# Guinier law: problems with solutions

**Conventions.** Scattering is elastic and single, with $Q=(4\pi/\lambda)\sin\theta$ for a scattering angle $2\theta$. $I(Q)$ is the differential cross-section per unit solid angle and unit sample volume, with the polarisation factor divided out; its dimension is 1/length. The scattering-length density is uniform inside the particles and uniform in the matrix, and $\Delta\rho$ is the difference. There are $n$ particles per unit volume, each of volume $V$ until Problem 4.

## Problem 1. From many particles to one

Particles sit at independent, uniformly distributed positions $\mathbf R_j$, with orientations independent of position. Show that $I=n\langle|F|^2\rangle$, where $F(\mathbf Q)=\Delta\rho\int_V e^{-i\mathbf Q\cdot\mathbf r}\,d^3r$.

**Solution.** Split the density into a uniform matrix filling the whole sample, plus $\Delta\rho$ inside the particles. For a sample large compared with $1/Q$ in every dimension, the uniform part scatters into the forward direction and drops out at fixed $Q\neq0$. The rest has amplitude $\sum_j e^{-i\mathbf Q\cdot\mathbf R_j}F_j$. For $N$ particles its mean square is

$$N\langle|F|^2\rangle+N(N-1)\,|\langle F\rangle|^2\,|\langle e^{-i\mathbf Q\cdot\mathbf R}\rangle|^2 .$$

The last factor is the squared transform of the sample shape, again confined to the forward direction. Division by the sample volume gives $I=n\langle|F|^2\rangle$. Independent positions are the meaning of "dilute" here.

## Problem 2. The law for any shape

For random orientations, expand $\ln I$ to order $Q^2$.

**Solution.** With $\mathbf s=\mathbf r-\mathbf r'$,

$$|F|^2=(\Delta\rho)^2\int_V\!\int_V\cos(\mathbf Q\cdot\mathbf s)\,d^3r\,d^3r'.$$

The orientation average replaces the cosine by

$$\int_0^1\cos(Qsu)\,du=\frac{\sin Qs}{Qs}=1-\frac{Q^2s^2}{6}+\dots$$

Measure $\mathbf r$ and $\mathbf r'$ from the centroid. The cross term $\mathbf r\cdot\mathbf r'$ averages to zero, so the mean of $s^2$ over all pairs of points is $2R_g^2$, where $R_g^2=\frac1V\int_V r^2\,d^3r$. Hence

$$\ln I=\ln\left[n(\Delta\rho)^2V^2\right]-\frac{Q^2R_g^2}{3}+O(Q^4).$$

Dropping the $O(Q^4)$ term gives the Guinier law:

$$\boxed{I(Q)\simeq n(\Delta\rho)^2V^2\,e^{-Q^2R_g^2/3}}$$

A plot of $\ln I$ against $Q^2$ has initial slope $-R_g^2/3$. The slope contains neither $n$ nor $\Delta\rho$.

## Problem 3. Spheres, and the range in $Q$

Find $R_g$ for a sphere of radius $R$. Compare the law with the full sphere intensity at $QR_g=1$.

**Solution.**

$$R_g^2=\frac{\int_0^R r^4\,dr}{\int_0^R r^2\,dr}=\frac35R^2 .$$

The full amplitude is

$$F=\Delta\rho\,\frac{4\pi}{Q}\int_0^R r\sin(Qr)\,dr=4\pi\Delta\rho\,\frac{\sin QR-QR\cos QR}{Q^3}.$$

With $x=QR$, the normalised intensity and its logarithm are

$$P(x)=\frac{9(\sin x-x\cos x)^2}{x^6}=1-\frac{x^2}{5}+\frac{3x^4}{175}-\dots$$

$$\ln P=-\frac{x^2}{5}-\frac{x^4}{350}-\dots$$

The first term of $\ln P$ is $-Q^2R_g^2/3$, as required. At $QR_g=1$, where $x^2=5/3$, the full expression gives 0.7106 and the Guinier factor $e^{-1/3}$ gives 0.7165. They agree there within 1 per cent.

## Problem 4. A distribution of radii

Spheres of equal contrast have distributed radii. Find the apparent $R_g$ from the initial slope. Evaluate it for an assumed lognormal distribution, in which $\ln R$ is normal with mean $\ln R_m$ and standard deviation $\sigma$. Does a straight Guinier plot prove equal radii?

**Solution.** Each sphere contributes in proportion to $V^2P(QR)$, and $V^2\propto R^6$. With number averages $\langle\cdot\rangle$,

$$I=n(\Delta\rho)^2\left(\frac{4\pi}{3}\right)^2\left[\langle R^6\rangle-\frac{Q^2}{5}\langle R^8\rangle+\frac{3Q^4}{175}\langle R^{10}\rangle-\dots\right].$$

The initial slope of $\ln I$ against $Q^2$ is $-\langle R^8\rangle/(5\langle R^6\rangle)$. Setting it equal to $-R_{g,\rm app}^2/3$ gives

$$\boxed{R_{g,\rm app}^2=\frac35\,\frac{\langle R^8\rangle}{\langle R^6\rangle}}$$

For the lognormal model $\langle R^k\rangle=R_m^k\,e^{k^2\sigma^2/2}$, so $R_{g,\rm app}^2=\frac35R_m^2e^{14\sigma^2}$. Read as the radius of equal spheres, the slope gives

$$R_{\rm app}=\sqrt{5/3}\;R_{g,\rm app}=R_m e^{7\sigma^2}=\langle R\rangle\,e^{13\sigma^2/2},$$

which exceeds the mean radius for any $\sigma>0$.

The next term of $\ln I$ is

$$Q^4R_m^4\left[\frac{3}{175}e^{32\sigma^2}-\frac{1}{50}e^{28\sigma^2}\right].$$

It vanishes when $e^{4\sigma^2}=7/6$, that is at $\sigma=$ 0.196. At this width the plot is straight through order $Q^4$ although the radii differ. Straightness to this order therefore does not prove equal radii.

The vanishing of the $Q^4$ term shows when the full sphere intensity, averaged over the lognormal distribution at fixed $\sigma$, is plotted against $Q^2R_{g,\rm app}^2$, so that all curves start with the same slope. Equal radii bend the curve downward and the broadest distribution bends it upward, while at $\sigma=$ 0.196 it looks straight over the whole range shown.

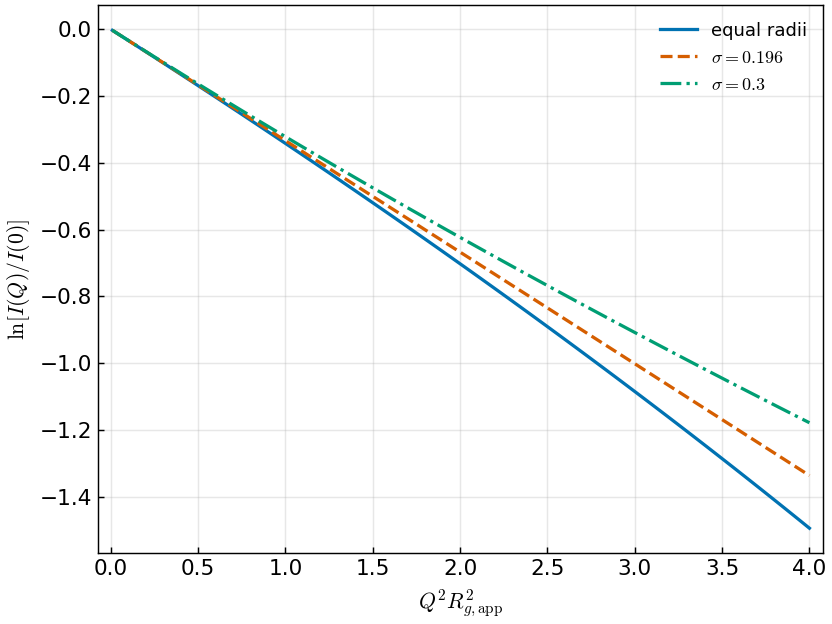

## Problem 5. Rods and plates

Find the corresponding laws for

- a) rods of length $L$ and cross-section area $A$, with $QL\gg1$;
- b) plates of face area $S$ and thickness $T$, with all lateral dimensions large compared with $1/Q$.

Orientations are random, and $Q$ times the transverse size is small.

**Solution.** a) Let $\mu$ be the cosine of the angle between $\mathbf Q$ and the rod axis. The axial factor of $|F|^2$, averaged over orientation, is

$$L^2\int_0^1\left[\frac{\sin(QL\mu/2)}{QL\mu/2}\right]^2d\mu\;\to\;L^2\,\frac{2}{QL}\int_0^\infty\frac{\sin^2u}{u^2}\,du=\frac{\pi L}{Q}.$$

The weight lies at $\mu\sim1/(QL)$, so $\mathbf Q$ is nearly perpendicular to the axis. The expansion of Problem 2 now runs in the plane of the cross-section. There $\langle(\mathbf Q\cdot\mathbf s)^2\rangle=Q^2s^2/2$, and the pair mean of $s^2$ is $2R_c^2$, with $R_c$ the radius of gyration of the cross-section. Half of the product is $Q^2R_c^2/2$:

$$I\simeq n(\Delta\rho)^2A^2\,\frac{\pi L}{Q}\,e^{-Q^2R_c^2/2}.$$

A circular cross-section of radius $R$ has $R_c^2=R^2/2$.

b) The plate normal must lie close to $\pm\mathbf Q$. Let $\mathbf q$ be the component of $\mathbf Q$ in the plate. Near each of the two poles the solid angle element is $d^2q/Q^2$. With Parseval's theorem the lateral factor becomes

$$\frac{2}{4\pi Q^2}\int\left|\int_S e^{-i\mathbf q\cdot\mathbf s}\,d^2s\right|^2d^2q=\frac{2}{4\pi Q^2}\,(2\pi)^2S=\frac{2\pi S}{Q^2}.$$

Across the thickness $\mathbf Q\cdot\mathbf s=\pm Qs$, and the pair mean of $s^2$ is $2R_t^2$ with $R_t^2=T^2/12$:

$$I\simeq n(\Delta\rho)^2T^2\,\frac{2\pi S}{Q^2}\,e^{-Q^2R_t^2}.$$

The divisors 3, 2, 1 in the exponents count the dimensions over which the direction of $\mathbf s$ is averaged. The slope is read from $\ln(QI)$ for rods and from $\ln(Q^2I)$ for plates.

## Problem 6. X-ray contrast of CdS–CdSe in glass

Nanocrystals of $\mathrm{CdS}_{1-x}\mathrm{Se}_x$ lie in a model filter glass with an assumed electron density of 750 nm⁻³. Find $\Delta\rho$ for an assumed $x=$ 0.5. Take the wurtzite structure, bulk lattice constants and linear interpolation in $x$ as parts of the model. The photon energy is taken to be far from absorption edges, so that at small $Q$ each atom scatters as $Z$ electrons.

| Compiled value | $a$ (Å) | $c$ (Å) | Source |
|---|---|---|---|
| CdS | 4.136 | 6.714 | Biswas 2022 |
| CdSe | 4.2985 | 7.0152 | PVEducation |

**Solution.** The hexagonal cell has volume $\frac{\sqrt3}{2}a^2c$ and holds two formula units. With $Z_{\rm Cd}=$ 48, $Z_{\rm S}=$ 16 and $Z_{\rm Se}=$ 34, the electron density of the crystal is

$$n_e=\frac{2\left[Z_{\rm Cd}+(1-x)Z_{\rm S}+xZ_{\rm Se}\right]}{\frac{\sqrt3}{2}a^2c}.$$

The interpolated constants are $a=$ 4.217 Å and $c=$ 6.865 Å, which give $n_e=$ 1381 nm⁻³. Each electron contributes a scattering length of magnitude

$$r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2},$$

where $c$ is the speed of light; $r_e=$ 2.818 fm. The common sign of all electrons cancels in $(\Delta\rho)^2$. With $n_{e,\rm glass}$ the density of the glass,

$$\Delta\rho=r_e\,(n_e-n_{e,\rm glass}),$$

which is 1.78 × 10¹¹ cm⁻².

## Problem 7. Size and amount of nanocrystals in the glass

After subtraction of the scattering of the glass itself, the sample of Problem 6 gives these readings:

| $Q$ (nm⁻¹) | $I$ (cm⁻¹) |
|---|---|
| 0.2 | 7.58 |
| 0.4 | 6.17 |

The nanocrystals are modelled as dilute spheres with lognormal radii and an assumed $\sigma=$ 0.15. Find the mean radius, the volume fraction $\phi$ and the number density. Check the result against the full sphere intensity.

**Solution.** *Slope.* From the two readings,

$$R_{g,\rm app}^2=\frac{3\ln(I_1/I_2)}{Q_2^2-Q_1^2},$$

so $R_{g,\rm app}=$ 2.27 nm. The larger $QR_{g,\rm app}$ is 0.907, below 1.

*Radius.* Equal spheres would have $R_{\rm app}=$ 2.93 nm. The distribution lowers this to $\langle R\rangle=R_{\rm app}e^{-13\sigma^2/2}=$ 2.53 nm, with median $R_m=$ 2.50 nm.

*Intercept.* $I(0)=I_1e^{Q_1^2R_{g,\rm app}^2/3}=$ 8.12 cm⁻¹. Since $I(0)=n(\Delta\rho)^2\langle V^2\rangle$ and $\phi=n\langle V\rangle$,

$$\phi=\frac{I(0)}{(\Delta\rho)^2}\,\frac{\langle V\rangle}{\langle V^2\rangle}=\frac{3\,I(0)\,e^{15\sigma^2/2}}{4\pi(\Delta\rho)^2R_{\rm app}^3}.$$

Here $\langle V^2\rangle/\langle V\rangle=\frac{4\pi}{3}R_m^3e^{27\sigma^2/2}$ and $R_m=R_{\rm app}e^{-7\sigma^2}$ were used. The result is $\phi=$ 0.00289, less than one hundredth of the volume. With $\langle V\rangle=\frac{4\pi}{3}R_m^3e^{9\sigma^2/2}$ the number density is $n=\phi/\langle V\rangle=$ 3.98 × 10¹⁶ cm⁻³.

*Check.* The full amplitude of Problem 3, squared and averaged over the lognormal distribution with these $n$, $R_m$ and $\sigma$, returns both readings within 1 per cent.

*Role of composition.* The same readings and the same glass, analysed for other compositions, give

| $x$ | $\langle R\rangle$ (nm) | $\phi$ |
|---|---|---|
| 0 | 2.53 | 0.00399 |
| 0.5 | 2.53 | 0.00289 |
| 1 | 2.53 | 0.00228 |

The radius stays fixed because the slope contains no contrast. The volume fraction scales as $(\Delta\rho)^{-2}$, so the amount of crystal follows from the intercept once the composition is known.